## Integrated diffusion coefficients from the thicknesses of coupled Cu₃Sn and Cu₆Sn₅ layers

### The couple and the data

A planar couple of pure Cu and pure solid Sn is held at constant temperature. Two layers grow between the metals: layer 1, Cu₃Sn, next to the Cu, and layer 2, Cu₆Sn₅, next to the Sn. Their Sn atomic fractions are $N_1=1/4$ and $N_2=5/11$, and their thicknesses are $x_1$ and $x_2$. The couple is hypothetical. The readings below were made for this exercise and rounded as data are, so the parameters inferred from them belong to the model couple.

| $t$ (h) | $x_1$ (µm) | $x_2$ (µm) | $x_1/x_2$ |
|---|---|---|---|
| 50 | 2.51 | 2.06 | 1.22 |
| 100 | 3.35 | 3.07 | 1.09 |
| 200 | 4.94 | 4.08 | 1.21 |
| 400 | 7.14 | 6.06 | 1.18 |
| 800 | 9.64 | 8.50 | 1.13 |

Both layers start from zero thickness at $t=0$, and the $n=5$ annealing times carry no error. The natural logarithm of each thickness has an independent Gaussian error of zero mean and standard deviation $\sigma$ = 0.03, rounding included. To first order this is the relative error of a reading.

The problem is to find the integrated diffusion coefficients $D_1$ and $D_2$ of the two layers, with their errors, and to decide whether the greater thickness of layer 1 implies that $D_1$ exceeds $D_2$.

### Growth equations

The model rests on four premises.

1. All four phases have the same constant volume $\Omega$ per atom, and no voids form.
2. The metals remain pure, carry no diffusion flux and are not used up.
3. Both layers are present for $t>0$, and each interface is in local equilibrium, which fixes the compositions at the faces of each layer.
4. The compounds are treated in the limit of narrow homogeneity ranges. Layer $i$ stores Sn at the fixed fraction $N_i$, so the flux through it is independent of position.

Let $z$ increase from Cu towards Sn, in the frame in which the two metals are at rest. The Sn flux is $J=-(\tilde D/\Omega)\,\partial N/\partial z$, where $\tilde D(N)>0$ is the interdiffusion coefficient. Integration across layer $i$ at uniform flux gives

$$
\Omega J_i=-\frac{D_i}{x_i},\qquad D_i=\int_{\text{layer }i}\tilde D\,dN . \tag{1}
$$

The integral runs over the homogeneity range and defines the integrated coefficient, which is a constant by premise 3. The minus sign means that Sn flows towards the Cu.

Conservation of Sn at an interface moving with velocity $v$ requires $(N_+-N_-)\,v=\Omega(J_+-J_-)$, where $+$ marks the side of larger $z$. With $\Delta=N_2-N_1$, the Cu/Cu₃Sn, Cu₃Sn/Cu₆Sn₅ and Cu₆Sn₅/Sn interfaces move at

$$
v_0=-\frac{D_1}{N_1x_1},\qquad
v_1=\frac1\Delta\left(\frac{D_1}{x_1}-\frac{D_2}{x_2}\right),\qquad
v_2=\frac{D_2}{(1-N_2)\,x_2}.
$$

The growth rates are $\dot x_1=v_1-v_0$ and $\dot x_2=v_2-v_1$. In terms of

$$
a=\frac{N_2}{N_1}=\frac{20}{11},\qquad b=\frac{1-N_1}{1-N_2}=\frac{11}{8},
$$

they read

$$
\dot x_1=\frac1\Delta\left(a\frac{D_1}{x_1}-\frac{D_2}{x_2}\right),\qquad
\dot x_2=\frac1\Delta\left(b\frac{D_2}{x_2}-\frac{D_1}{x_1}\right). \tag{2}
$$

Each layer grows through its own flux and is consumed through the flux in its neighbour. Since $N_1<N_2$, both $a$ and $b$ exceed 1, so $ab-1>0$ and Eq. (2) can be solved for the fluxes:

$$
\frac{D_1}{x_1}=B\,(b\dot x_1+\dot x_2),\qquad
\frac{D_2}{x_2}=B\,(\dot x_1+a\dot x_2), \tag{3}
$$

where $B=\Delta/(ab-1)=N_1(1-N_2)=3/22$.

### The constant thickness ratio

Multiply the first of Eqs. (3) by $x_1$ and the second by $x_2$, and add. The right side is a total time derivative, so

$$
Q\equiv bx_1^2+2x_1x_2+ax_2^2=Q_0+\frac{2(D_1+D_2)}{B}\,t, \tag{4}
$$

with $Q_0$ the value at $t=0$. For the ratio $r=x_1/x_2$, Eq. (2) gives

$$
\dot r=\frac{\dot x_1-r\dot x_2}{x_2}=-\frac{P(r)}{\Delta\,x_1x_2},\qquad
P(r)=bD_2r^2+(D_2-D_1)\,r-aD_1 .
$$

Define $q(r)=br^2+2r+a$. Then $Q=x_2^2\,q$ and $x_1x_2=rQ/q$, and division by $\dot Q/Q$ leaves an equation in $r$ alone:

$$
\frac{dr}{d\ln Q}=-\frac{P(r)\,q(r)}{2(ab-1)(D_1+D_2)\,r}. \tag{5}
$$

The product of the roots of $P$ is $-aD_1/(bD_2)<0$, so there is one positive root $r_*$. For $0<r<r_*$, $P$ is negative and $r$ rises; for $r>r_*$, $P$ is positive and $r$ falls. By Eq. (4), $\ln Q$ increases without bound. From any positive initial thicknesses, $r$ therefore tends monotonically to $r_*$, the positive root of

$$
D_2\,\frac{1-N_1}{1-N_2}\,r^2+(D_2-D_1)\,r-D_1\frac{N_2}{N_1}=0 . \tag{6}
$$

The couple in the table has $Q_0=0$, so $\ln Q\to-\infty$ as $t\to0$. The right side of Eq. (5) grows in magnitude as $1/r$ at small $r$ and as $r^3$ at large $r$. Followed backwards, any solution with $r\ne r_*$ thus reaches zero or infinity within a finite interval of $\ln Q$, which contradicts premise 3. This couple consequently has $r=r_*$ throughout, and Eq. (4) gives

$$
x_i=g_i\sqrt t,\qquad g_1=r_*g_2,\qquad g_2^2=\frac{2(D_1+D_2)}{B\,q(r_*)} . \tag{7}
$$

### Inversion

Inserting $x_i=g_i\sqrt t$ into Eq. (3) removes the time and yields the coefficients:

$$
D_1=\frac B2\,g_1(bg_1+g_2),\qquad D_2=\frac B2\,g_2(g_1+ag_2). \tag{8}
$$

Every positive pair $(g_1,g_2)$ gives a positive pair $(D_1,D_2)$, and Eqs. (6) and (7) lead back uniquely. The two growth constants therefore determine the two coefficients. With $r=g_1/g_2$, their quotient is

$$
\rho\equiv\frac{D_1}{D_2}=\frac{r\,(br+1)}{r+a}, \tag{9}
$$

which is Eq. (6) solved for $D_1/D_2$. The thickness ratio fixes $\rho$ without knowledge of the annealing time.

To estimate the $g_i$, form $y_{ik}=\ln(x_{ik}/\sqrt{t_k})$ for each reading $k$, with thicknesses in µm and times in h. By Eq. (7), $y_{ik}$ equals $\ln g_i$ plus the error of the reading. Minimising the sum of squared residuals gives the mean,

$$
\ln\hat g_i=\frac1n\sum_{k=1}^n y_{ik}, \tag{10}
$$

where a hat marks an estimate. The errors $\varepsilon_i=\ln\hat g_i-\ln g_i$ are independent, each with variance $\sigma^2/n$.

The table yields $\hat g_1$ = 0.3473 µm/√h and $\hat g_2$ = 0.2980 µm/√h, each with a relative standard error of 1.3 %. Their ratio is $\hat r$ = 1.166, with a relative standard error $\sigma\sqrt{2/n}$ = 1.9 %.

Two tests compare the readings with Eq. (7). First, the statistic

$$
\chi^2=\frac1{\sigma^2}\sum_{i,k}(y_{ik}-\ln\hat g_i)^2
$$

has $2n-2=8$ degrees of freedom under the model, hence mean 8 and standard deviation 4. Its value, 6.4, lies within one standard deviation of the mean.

Second, a drift of the ratio would appear as a slope of $\ln(x_1/x_2)$ against $\tau=\ln t$. Each $\ln(x_1/x_2)$ has variance $2\sigma^2$. With $\bar\tau$ the mean of the $\tau_k$ and $T=\sum_k(\tau_k-\bar\tau)^2$, the least-squares slope is $\sum_k(\tau_k-\bar\tau)(y_{1k}-y_{2k})/T$, and its standard error is $\sigma\sqrt{2/T}$. The result, -0.010 ± 0.019, is within one standard error of zero.

Equations (8) and (9) now give

- $\hat D_1$ = 5.10 × 10⁻¹⁸ m²/s,
- $\hat D_2$ = 5.02 × 10⁻¹⁸ m²/s,
- $\hat\rho$ = 1.017.

The ratio of the squared growth constants, $\hat r^2$ = 1.36, is larger than $\hat\rho$. It does not measure $D_1/D_2$, because each growth constant depends on both coefficients and on both compositions.

### Propagation of random errors

Errors are carried to first order in the $\varepsilon_i$. Logarithmic differentiation of Eq. (8) gives

$$
\begin{pmatrix}\delta\ln D_1\\ \delta\ln D_2\end{pmatrix}
=\begin{pmatrix}2-u&u\\ w&2-w\end{pmatrix}
\begin{pmatrix}\varepsilon_1\\ \varepsilon_2\end{pmatrix},\qquad
u=\frac1{br+1},\quad w=\frac r{r+a}. \tag{11}
$$

Here $u$ and $w$ are the fractions of $D_1$ and $D_2$ supplied by the cross term $Bg_1g_2/2$. At $\hat r$ they are $u$ = 0.384 and $w$ = 0.391. Since $\varepsilon_1$ and $\varepsilon_2$ are independent,

$$
\operatorname{var}(\ln\hat D_1)=\frac{\sigma^2}{n}\left[(2-u)^2+u^2\right],\qquad
\operatorname{var}(\ln\hat D_2)=\frac{\sigma^2}{n}\left[w^2+(2-w)^2\right],
$$

$$
\operatorname{cov}(\ln\hat D_1,\ln\hat D_2)=\frac{\sigma^2}{n}\left[(2-u)\,w+u\,(2-w)\right].
$$

The relative standard errors are 2.2 % for $\hat D_1$ and 2.2 % for $\hat D_2$, with a correlation coefficient of 0.45. The correlation is positive because an overestimate of either thickness raises both coefficients.

Subtracting the rows of Eq. (11) gives the error of the quotient:

$$
\delta\ln\rho=S\,(\varepsilon_1-\varepsilon_2),\qquad
S=2-u-w=1+\frac{ab-1}{br+a/r+ab+1}. \tag{12}
$$

The last denominator is smallest at $r=\sqrt{a/b}$. With $\kappa=\sqrt{ab}=\sqrt{5/2}$, it follows that

$$
1<S\le\frac{2\kappa}{\kappa+1},
$$

and the upper bound is 1.23. Whatever the coefficients, a relative error in the thickness ratio is amplified by at most this factor on passing into $\rho$.

For the present data the relative standard error of $\hat\rho$ is $S\sigma\sqrt{2/n}$ = 2.3 %. Adding the errors of $\hat D_1$ and $\hat D_2$ in quadrature, without their covariance, would overstate it as 3.1 %.

### Propagation of systematic errors

An error that multiplies every entry of a column by the same factor shifts all the $y_{ik}$ of that column equally. It leaves $\chi^2$ and the drift slope unchanged and is not reduced by further readings. Equations (11) and (12) give its effect to first order.

A magnification error $\mu$ has $\varepsilon_1=\varepsilon_2=\mu$. Each row of the matrix in Eq. (11) sums to 2, so both coefficients change by the fraction $2\mu$ and $\rho$ is unaffected.

A misplaced boundary between the two compounds acts differently. Suppose that in every reading a strip of width $\eta x_1$ belonging to layer 2 is counted as layer 1. Then $\varepsilon_1=\eta$ and $\varepsilon_2=-r\eta$, so

$$
\delta\ln\rho=S\,(1+r)\,\eta . \tag{13}
$$

This bias equals the random standard error of $\hat\rho$ at $\eta=\sigma\sqrt{2/n}/(1+r)$ = 0.88 %. For the random error to dominate, the boundary must be located without a systematic shift larger than this fraction of $x_1$. The test below takes $\eta=0$, as the error model of the table states.

### Check against equal coefficients

For $D_1=D_2=D$ the linear term of Eq. (6) vanishes, and

$$
r_*=\sqrt{\frac ab}=\sqrt{\frac{N_2(1-N_2)}{N_1(1-N_1)}}, \tag{14}
$$

which equals 1.150 for any $D$. Equal coefficients thus make Cu₃Sn the thicker layer, as a consequence of the two compositions. The logarithm of the observed ratio exceeds that of Eq. (14) by 0.71 standard errors. The data are compatible with $D_1=D_2$, and the greater thickness of layer 1 is no evidence of a larger coefficient.

The quotient $\rho$ reaches 1 only at $r$ = 1.150, between the vertical lines that mark one standard error (s.e.) on either side of the observed $\hat r$ = 1.166. The curve is Eq. (9) for $N_1=1/4$ and $N_2=5/11$, and between $r=1$ and this crossing the thicker layer has the smaller coefficient. The ratio of the squared growth constants, $r^2$, drawn for comparison, reaches 1 already at $r=1$ and overstates $\rho$ throughout the range shown.

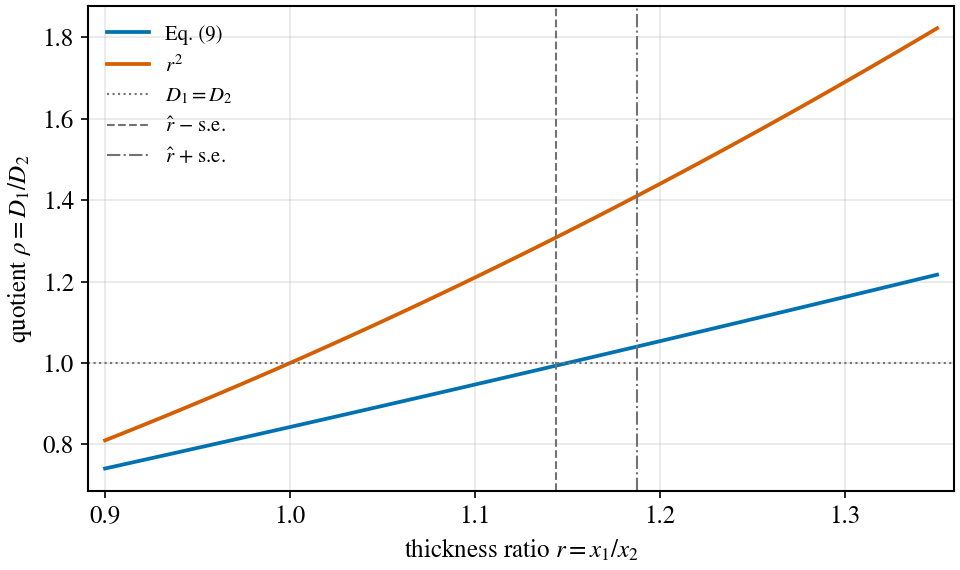

If equality is imposed, $\ln g_1-\ln g_2$ is fixed by Eq. (14). The sum of squares separates into one part that depends on this difference and another that depends on $\ln g_1+\ln g_2$, so the best value of the product $g_1g_2$ is unchanged. Since $br_*=\kappa$, Eq. (8) becomes

$$
\hat D=\frac B2\,(1+\kappa)\,\hat g_1\hat g_2 . \tag{15}
$$

This gives $\hat D$ = 5.06 × 10⁻¹⁸ m²/s, with a relative standard error $\sigma\sqrt{2/n}$ = 1.9 %. The table was made from Eq. (7) with an assumed common coefficient of 5.0 × 10⁻¹⁸ m²/s, after which scatter was added and the values were rounded. Each of $\hat D_1$, $\hat D_2$ and $\hat D$ lies within one standard error of that value.

Equal coefficients also fix how fast a couple with pre-existing layers approaches the constant ratio. Linearising Eq. (5) about $r_*$, with $P'(r_*)=2bDr_*$ and $q(r_*)=2(a+r_*)$, gives

$$
r-r_*\propto Q^{-\lambda},\qquad \lambda=\frac{b\,(a+r_*)}{ab-1}=\frac{\kappa}{\kappa-1}. \tag{16}
$$

Because $Q$ is linear in $t$, the deviation decays at long times as $t^{-\lambda}$, with $\lambda$ = 2.72. For a finite deviation from an initial ratio $r_0$, Eq. (5) integrates to

$$
\ln\frac Q{Q_0}=4(ab-1)\int_r^{r_0}\frac{r'\,dr'}{(br'^2-a)\,q(r')} .
$$

Starting from $r_0$ = 2, the ratio comes within 1 % of $r_*$ once $Q$ has grown by a factor of 4.27. If Eq. (9) is applied to such a couple at that moment, the remaining transient biases $\rho$ upwards by 1.2 %, according to Eq. (12).